# Spin components of PT2 and the dispersion coefficient of double hybrids

**Conventions.** Hartree atomic units are used: energies in $E_h$, lengths in $a_0$, polarisabilities in $a_0^3$, and $C_6$ in $E_h a_0^6$. The reference is a closed-shell determinant of real spatial orbitals, with $i,j$ doubly occupied and $a,b$ virtual. The orbitals are eigenfunctions, with eigenvalues $\varepsilon$, of a self-consistent one-electron operator whose exchange-correlation part consists of a semilocal potential and a fraction $\eta$ of Fock exchange. Define

$$\Delta_{ia}=\varepsilon_a-\varepsilon_i>0,\qquad D=\Delta_{ia}+\Delta_{jb},$$

$$(ia|jb)=\iint\frac{\phi_i(\mathbf r)\phi_a(\mathbf r)\,\phi_j(\mathbf r')\phi_b(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .$$

PT2 denotes the double-excitation term of second-order perturbation theory. With spins $\sigma,\tau,\sigma',\tau'$ attached to $i,j,a,b$ in that order,

$$E_{\rm PT2}=-\frac14\sum_{ijab}\sum_{\sigma\tau\sigma'\tau'}\frac{\left[(ia|jb)\,\delta_{\sigma\sigma'}\delta_{\tau\tau'}-(ib|ja)\,\delta_{\sigma\tau'}\delta_{\tau\sigma'}\right]^2}{D}.\tag{1}$$

The terms with $\sigma\ne\tau$ form the opposite-spin part $E_{\rm OS}$, and those with $\sigma=\tau$ the same-spin part $E_{\rm SS}$. A double hybrid is the functional

$$E_{xc}=a_xE_x^{\rm Fock}+(1-a_x)E_x^{\rm sl}+a_cE_c^{\rm sl}+c_{\rm OS}E_{\rm OS}+c_{\rm SS}E_{\rm SS},\tag{2}$$

evaluated on these orbitals. Here "sl" means semilocal, the four coefficients are constants, and $a_x$ may differ from $\eta$.

## Problem 1. Sum over spins

Reduce $E_{\rm OS}$ and $E_{\rm SS}$ to sums over spatial orbitals. Find their signs, and find $E_{\rm SS}$ for a single occupied orbital.

**Solution.** The denominator $D$ is unchanged by $a\leftrightarrow b$.

For $\sigma\ne\tau$ there are two choices of $(\sigma,\tau)$. For each, the assignment $(\sigma',\tau')=(\sigma,\tau)$ gives $(ia|jb)^2$ and the assignment $(\sigma',\tau')=(\tau,\sigma)$ gives $(ib|ja)^2$. No assignment keeps both terms of the bracket. Relabelling $a\leftrightarrow b$ makes the four sums equal, which cancels the factor $1/4$:

$$E_{\rm OS}=-\sum_{ijab}\frac{(ia|jb)^2}{D}.\tag{3}$$

For $\sigma=\tau$ all four spins must agree, which leaves two choices, and both terms of the bracket survive. Expand the square and relabel again:

$$E_{\rm SS}=-\frac12\sum_{ijab}\frac{\left[(ia|jb)-(ib|ja)\right]^2}{D}=-\sum_{ijab}\frac{(ia|jb)\left[(ia|jb)-(ib|ja)\right]}{D}.\tag{4}$$

Both parts are minus a sum of squares over positive denominators, so neither is positive. For $i=j$ the bracket in (4) vanishes, because $(ia|ib)=(ib|ia)$. A system with one occupied orbital therefore has $E_{\rm SS}=0$.

## Problem 2. Two distant fragments

Fragments A and B are neutral, spherical, closed-shell atoms a distance $R$ apart. Each has a finite set of orbitals made of complete angular-momentum shells. Take the orbitals to be confined to two spheres that do not overlap, so that the product of an orbital of A with an orbital of B vanishes everywhere. Find the interaction energy given by (2).

**Solution.** By the shell theorem, a neutral spherical atom creates no electrostatic potential outside its sphere. Its semilocal potential does not reach the other sphere. Its Fock operator annihilates an orbital of the partner, since that operator contains the product of the two orbitals. Each atom thus keeps its free orbitals and orbital energies.

The kinetic and electrostatic energies are then sums of atomic values. The semilocal integrals split into one integral per sphere. The Fock energy $-\sum_{ij}(ij|ji)$ has no term with $i$ and $j$ on different atoms. The whole interaction therefore comes from (3) and (4).

A nonzero $(ia|jb)$ needs $i,a$ on one atom and $j,b$ on one atom. This leaves two classes of terms.

- All four orbitals lie on the same atom. These terms reproduce the free-atom energies and cancel in the interaction.
- The pair $i,a$ lies on A and the pair $j,b$ on B, or the reverse. Here $(ib|ja)=0$, because $\phi_i\phi_b=0$.

In the second class the summands of (3) and (4) coincide. The two placements of the pairs contribute equally:

$$E_{\rm OS}^{\rm AB}=E_{\rm SS}^{\rm AB}=-2S,\qquad S=\sum_{ia\in A}\sum_{jb\in B}\frac{(ia|jb)^2}{\Delta_{ia}+\Delta_{jb}}.\tag{5}$$

Each of the four spin pairings of an electron on A with an electron on B contributes $-S$. Two pairings are parallel and two are antiparallel. The interaction energy is

$$E_{\rm int}=-2\,(c_{\rm OS}+c_{\rm SS})\,S=-4\bar c\,S,\qquad \bar c=\frac{c_{\rm OS}+c_{\rm SS}}{2}.\tag{6}$$

## Problem 3. Dipole limit

Put B at $\mathbf R=R\,\hat{\mathbf z}$ relative to A. Express $C_6=-\lim_{R\to\infty}R^6E_{\rm int}$ through the transition moments $\mu^k_{ia}=\langle i|r_k|a\rangle$, with $k=x,y,z$. Write $z_{ia}$ for $\mu^z_{ia}$.

**Solution.** Measure $\mathbf r_1$ from nucleus A and $\mathbf r_2$ from nucleus B, and expand $1/|\mathbf R+\mathbf r_2-\mathbf r_1|$ in both vectors. Orthogonality gives $\int\phi_i\phi_a\,d^3r=0$, so every term that lacks $\mathbf r_1$ or lacks $\mathbf r_2$ integrates to zero. The lowest term containing both is $(x_1x_2+y_1y_2-2z_1z_2)/R^3$. Hence

$$(ia|jb)=\frac1{R^3}\sum_kT_k\,\mu^k_{ia}\mu^k_{jb}+O(R^{-4}),\qquad (T_x,T_y,T_z)=(1,1,-2).\tag{7}$$

Squaring produces the products $\mu^k_{ia}\mu^l_{ia}$. Sum them over one occupied shell and one virtual shell, for which $\Delta_{ia}$ has a single value. The resulting tensor is invariant under rotations and therefore equals $\delta_{kl}\sum z_{ia}^2$. The same holds on B. The cross terms drop out, and $\sum_kT_k^2=6$ gives

$$S=\frac{6}{R^6}\sum_{ia\in A}\sum_{jb\in B}\frac{z_{ia}^2z_{jb}^2}{\Delta_{ia}+\Delta_{jb}}+O(R^{-7}).$$

Insert this in (6):

$$C_6=\bar c\,C_6^0,\qquad C_6^0=4\cdot 6\sum_{ia\in A}\sum_{jb\in B}\frac{z_{ia}^2z_{jb}^2}{\Delta_{ia}+\Delta_{jb}}.\tag{8}$$

The coefficient $C_6^0$ is that of unscaled PT2, for which $c_{\rm OS}=c_{\rm SS}=1$.

## Problem 4. Uncoupled polarisability

Apply a weak field $Fe^{\omega t}$ along $z$ to one atom, with $\omega>0$. This time dependence corresponds to the imaginary frequency $i\omega$. Hold the one-electron operator fixed, so that the induced density does not act back on the orbitals; this defines the *uncoupled* response. Find the polarisability $\alpha^0(i\omega)$.

**Solution.** An electron has charge $-1$, so the perturbation is $+Fze^{\omega t}$. To first order in $F$, orbital $i$ becomes $e^{-i\varepsilon_it}(\phi_i+\sum_au_{ai}\phi_a)$, with

$$i\,\dot u_{ai}=\Delta_{ia}u_{ai}+Fz_{ia}e^{\omega t},\qquad u_{ai}=-\frac{Fz_{ia}e^{\omega t}}{\Delta_{ia}-i\omega}.$$

This solution vanishes as $t\to-\infty$. Admixtures of other occupied orbitals cancel in pairs in the density. With two electrons per orbital,

$$\delta\rho=4\sum_{ia}{\rm Re}\,u_{ai}\;\phi_i\phi_a=-Fe^{\omega t}\sum_{ia}\frac{4\Delta_{ia}z_{ia}}{\Delta_{ia}^2+\omega^2}\,\phi_i\phi_a.\tag{9}$$

The induced dipole is $-\int z\,\delta\rho\,d^3r$. Divide it by the field:

$$\alpha^0(i\omega)=\sum_{ia}\frac{4\Delta_{ia}z_{ia}^2}{\Delta_{ia}^2+\omega^2}.\tag{10}$$

## Problem 5. The dispersion coefficient

(a) Write $C_6$ as a frequency integral over the polarisabilities of the two atoms.

(b) Find the condition on the spin coefficients for $C_6=C_6^0$.

(c) A pair term with the tail $-C_6^{\rm add}/R^6$ is added to (2). Choose it so that the total coefficient takes a prescribed value $C_6^{\rm ref}$.

**Solution.** (a) For positive $p\ne q$, partial fractions give

$$\int_0^\infty\frac{pq\,d\omega}{(p^2+\omega^2)(q^2+\omega^2)}=\frac{pq}{q^2-p^2}\left(\frac{\pi}{2p}-\frac{\pi}{2q}\right)=\frac{\pi}{2(p+q)}.$$

The result extends to $p=q$ by continuity. It turns the denominator of (8), which ties the atoms together, into a product of one factor per atom. With (10),

$$\int_0^\infty\alpha_A^0\,\alpha_B^0\,d\omega=8\pi\sum_{ia\in A}\sum_{jb\in B}\frac{z_{ia}^2z_{jb}^2}{\Delta_{ia}+\Delta_{jb}}=\frac{\pi}{3}\,C_6^0 .$$

For neutral, spherical, closed-shell fragments without overlap, and for the functional (2), it follows that

$$\boxed{C_6=\frac{c_{\rm OS}+c_{\rm SS}}{2}\;\frac3\pi\int_0^\infty\alpha_A^0(i\omega)\,\alpha_B^0(i\omega)\,d\omega}\tag{11}$$

This is the Casimir–Polder integral of the uncoupled polarisabilities, multiplied by $\bar c$. At fixed orbitals, $a_x$ and $a_c$ do not enter. The fraction $\eta$ enters through the gaps and the transition moments.

(b) The condition is $c_{\rm OS}+c_{\rm SS}=2$. A functional with $c_{\rm SS}=0$ meets it at $c_{\rm OS}=2$. Moving weight from one spin component to the other at fixed sum leaves $C_6$ unchanged, so a value of $C_6$ cannot determine the two coefficients separately.

(c) The two tails add, so

$$C_6^{\rm add}=C_6^{\rm ref}-\bar c\,C_6^0.\tag{12}$$

This reduces to $(1-\bar c)\,C_6^{\rm ref}$ when the reference is $C_6^0$ itself.

## Problem 6. One oscillator per atom

Two identical atoms each have one active occupied orbital $s$ and three virtual orbitals $p_x,p_y,p_z$. The gap is $\Delta$, and $\langle s|r_k|p_l\rangle=d\,\delta_{kl}$.

(a) Find $\alpha^0$ and $C_6^0$.

(b) Let the one-electron potential be local, with $\eta=0$, and let $p$ be its lowest level of $p$ symmetry. Bound the share of this oscillator in the frequency integral obtained from all excitations out of $s$.

(c) Again at $\eta=0$, let an induced density $Q\,\phi_s\phi_{p_z}$ create a potential whose matrix element between $s$ and $p_z$ is $\kappa Q$, with $\kappa>0$ independent of frequency. Find this *coupled* polarisability and its Casimir–Polder integral $C_6^{\rm cpl}$.

**Solution.** (a) The sums (8) and (10) each have one term, that of $s\to p_z$. With the oscillator strength $f=4\Delta d^2$,

$$\alpha^0(i\omega)=\frac{f}{\Delta^2+\omega^2},\qquad C_6^0=\frac{12\,d^4}{\Delta}=\frac{3f^2}{4\Delta^3}=\frac34\,\Delta\,\alpha^0(0)^2.\tag{13}$$

(b) For a local potential the Thomas–Reiche–Kuhn sum rule reads $\sum_n2\Delta_{sn}z_{sn}^2=1$, summed over a complete set of eigenstates. The dipole selection rule restricts $n$ to $p$ symmetry, so $\Delta_{sn}\ge\Delta>0$. The strengths $4\Delta_{sn}z_{sn}^2$ are thus non-negative and add up to the number of active electrons, two. The polarisability from all these excitations obeys

$$\frac{f}{\Delta^2+\omega^2}\le\alpha^0_{\rm all}(i\omega)\le\frac{2}{\Delta^2+\omega^2}.$$

Square and integrate. The single oscillator supplies at least the fraction $(f/2)^2$ of the integral.

(c) Omit the common factor $e^{\omega t}$. In (9) the matrix element $Fd$ of the perturbation is replaced by $Fd+\kappa Q$:

$$Q=-\frac{4\Delta}{\Delta^2+\omega^2}\,(Fd+\kappa Q).$$

Solve for $Q$ and divide the dipole $-Qd$ by $F$:

$$\alpha(i\omega)=\frac{f}{\Omega^2+\omega^2},\qquad \Omega^2=\Delta(\Delta+4\kappa).$$

The strength is unchanged and the resonance moves from $\Delta$ to $\Omega$. The integral has the same form as in (13), so

$$C_6^{\rm cpl}=\frac{3f^2}{4\Omega^3},\qquad \frac{C_6^0}{C_6^{\rm cpl}}=\left(1+\frac{4\kappa}{\Delta}\right)^{3/2}>1.\tag{14}$$

## Problem 7. Delocalised orbitals

In the pair of Problem 6, the combinations $s_\pm=(s_A\pm s_B)/\sqrt2$ and $p_\pm=(p_A\pm p_B)/\sqrt2$ are also eigenfunctions, with the same gap. They extend over both atoms, so the argument that removed $(ib|ja)$ in Problem 2 does not apply to them. Evaluate (3) and (4) in these orbitals.

**Solution.** Reflection in the $xz$ and $yz$ planes makes the integrals between different directions $k$ vanish. Treat one direction at a time, with

$$K=(s_Ap_A|s_Ap_A)=(s_Bp_B|s_Bp_B),\qquad v_k=(s_Ap_A|s_Bp_B).$$

Without overlap, the orbital products are

$$s_+p_+=s_-p_-=\tfrac12(s_Ap_A+s_Bp_B),\qquad s_+p_-=s_-p_+=\tfrac12(s_Ap_A-s_Bp_B).$$

Four integrals between products of the first kind equal $(K+v_k)/2$. Four between products of the second kind equal $(K-v_k)/2$. The mixed integrals vanish. The direct sum is

$$\sum(ia|jb)^2=(K+v_k)^2+(K-v_k)^2=2\left(K^2+v_k^2\right).$$

In the exchange sum, the four nonzero terms with $i=j$ are squares and give $K^2+v_k^2$. The four with $i\ne j$ each equal $(K+v_k)(K-v_k)/4$. Together,

$$\sum(ia|jb)(ib|ja)=(K^2+v_k^2)+(K^2-v_k^2)=2\cdot K^2 .$$

Every denominator is $2\Delta$, and $K$ is the same for the three directions. Hence

$$E_{\rm OS}=-\frac{3K^2}{\Delta}-\sum_k\frac{v_k^2}{\Delta},\qquad E_{\rm SS}=-\sum_k\frac{v_k^2}{\Delta}.$$

The term $-3K^2/\Delta$ is the PT2 energy of the two free atoms. The exchange sum removes it from $E_{\rm SS}$, as Problem 1 requires, and leaves the interaction untouched. By (7), $v_k=T_kd^2/R^3$ at leading order, so the $R^{-6}$ terms are

$$E_{\rm OS}^{\rm AB}=E_{\rm SS}^{\rm AB}=-\frac{6\,d^4}{\Delta R^6}=-\frac{C_6^0}{2R^6}.\tag{15}$$

This agrees with (5) and (13).

## Problem 8. The Be–Be pair

Model each Be atom by a doubly occupied valence orbital $s$ and a single $s\to p$ oscillator, with the core shell left out of the sums. Assume the following model parameters:

- a transition moment $d$ = 1.8 $a_0$;
- a gap $\Delta_0$ = 0.13 $E_h$ at $\eta=0$;
- a gap $\Delta_1$ = 0.35 $E_h$ at $\eta=1$;
- a coupling $\kappa$ = 0.04 $E_h$ at $\eta=0$.

Assume also that the orbital shapes do not depend on $\eta$. Then $d$ is constant, and the gap is taken as $\Delta(\eta)=(1-\eta)\Delta_0+\eta\Delta_1$. All results below belong to this model.

(a) At $\eta=0$, find $f$, the static polarisabilities, $C_6^0$ and $C_6^{\rm cpl}$.

(b) Tabulate $C_6$ at $\eta=0,\ 1/2,\ 1$ for $(c_{\rm OS},c_{\rm SS})=(1,1)$, $(1/4,1/4)$, $(1/2,0)$ and $(1/2,1/3)$.

(c) For $\eta=1/2$ and the last pair of coefficients, find the $R^{-6}$ term of the interaction at $R$ = 20 $a_0$.

(d) Take $C_6^{\rm cpl}$ from (a) as the reference. Find the $\bar c$ that reproduces it at each $\eta$, and find $C_6^{\rm add}$ for the last pair of coefficients.

**Solution.** (a) The strength is $f=4\Delta_0d^2$ = 1.68, below the limit set by the sum rule. By Problem 6(b), this oscillator supplies at least 71 % of the uncoupled frequency integral from all excitations out of $s$, so it dominates that integral.

Equation (13) gives $\alpha^0(0)$ = 99.7 $a_0^3$ and $C_6^0$ = 969 $E_ha_0^6$.

The coupling moves the resonance to $\Omega$ = 0.194 $E_h$. It lowers the static polarisability to 44.7 $a_0^3$ and gives $C_6^{\rm cpl}$ = 291 $E_ha_0^6$. Unscaled PT2 exceeds this value by the factor 3.33 of (14).

(b) Equations (11) and (13) combine to

$$C_6=(c_{\rm OS}+c_{\rm SS})\,\frac{6\,d^4}{\Delta(\eta)} .$$

At $\eta=1/2$ the gap is 0.24 $E_h$. The last three columns give $C_6$ in $E_ha_0^6$.

| $c_{\rm OS}$ | $c_{\rm SS}$ | $\bar c$ | $\eta=0$ | $\eta=1/2$ | $\eta=1$ |
|---|---|---|---|---|---|
| 1 | 1 | 1 | 969 | 525 | 360 |
| 1/4 | 1/4 | 1/4 | 242 | 131 | 90.0 |
| 1/2 | 0 | 1/4 | 242 | 131 | 90.0 |
| 1/2 | 1/3 | 5/12 | 404 | 219 | 150 |

The second and third rows agree because their coefficients have the same sum. Their PT2 contributions to the free-atom energy are in the ratio of their $c_{\rm OS}$ values, since the valence pair has no same-spin part. Along each row, $C_6$ falls from $\eta=0$ to $\eta=1$ by the factor $\Delta_1/\Delta_0$ = 2.69.

(c) By (15), each unscaled spin component contributes −0.112 meV. The weighted opposite-spin part is −0.0558 meV and the weighted same-spin part is −0.0372 meV. Their sum is $-C_6/R^6$ = −0.0930 meV.

(d) The reference is reproduced at $\bar c=C_6^{\rm cpl}/C_6^0$. This ratio is 0.300 at $\eta=0$, 0.554 at $\eta=1/2$ and 0.808 at $\eta=1$.

For $\bar c=5/12$, equation (12) gives $C_6^{\rm add}$ = −113, 72.1 and 141 $E_ha_0^6$, in the same order. With the same spin coefficients, the model Be–Be pair thus needs a repulsive added tail at $\eta=0$ and an attractive one at $\eta=1/2$ and $\eta=1$.

The curve for $\bar c=5/12$ crosses the reference at $\eta$ = 0.23, and there the added tail changes sign. The figure shows $C_6=12\,\bar c\,d^4/\Delta(\eta)$ at fixed $d$ = 1.8 $a_0$ for the three values of $\bar c$ in the table, with $C_6^{\rm cpl}$ from (a) as a horizontal line. Unscaled PT2 stays above this line for every $\eta$ from 0 to 1, while $\bar c=1/4$ stays below it.

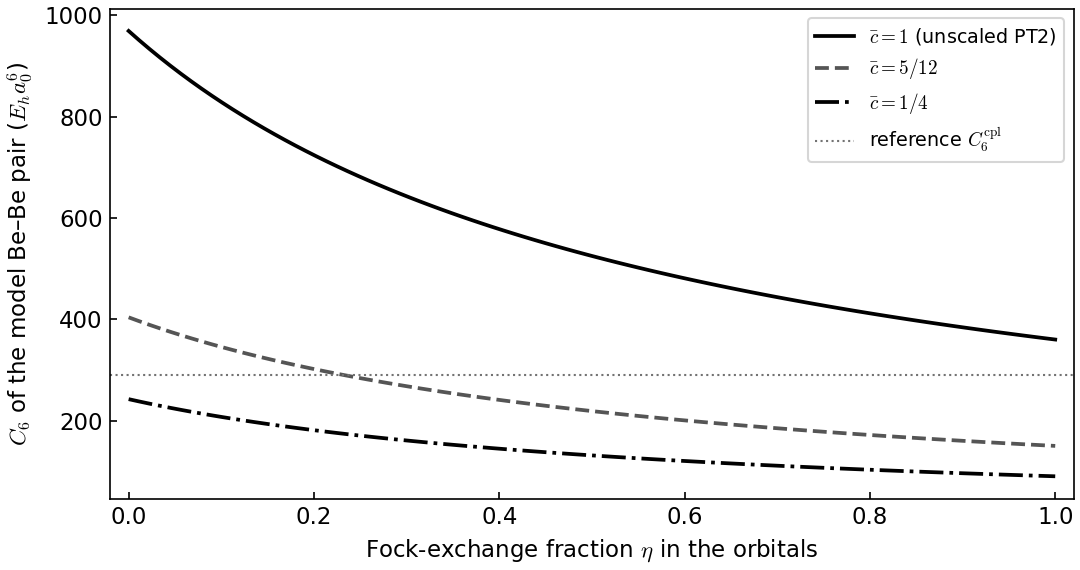

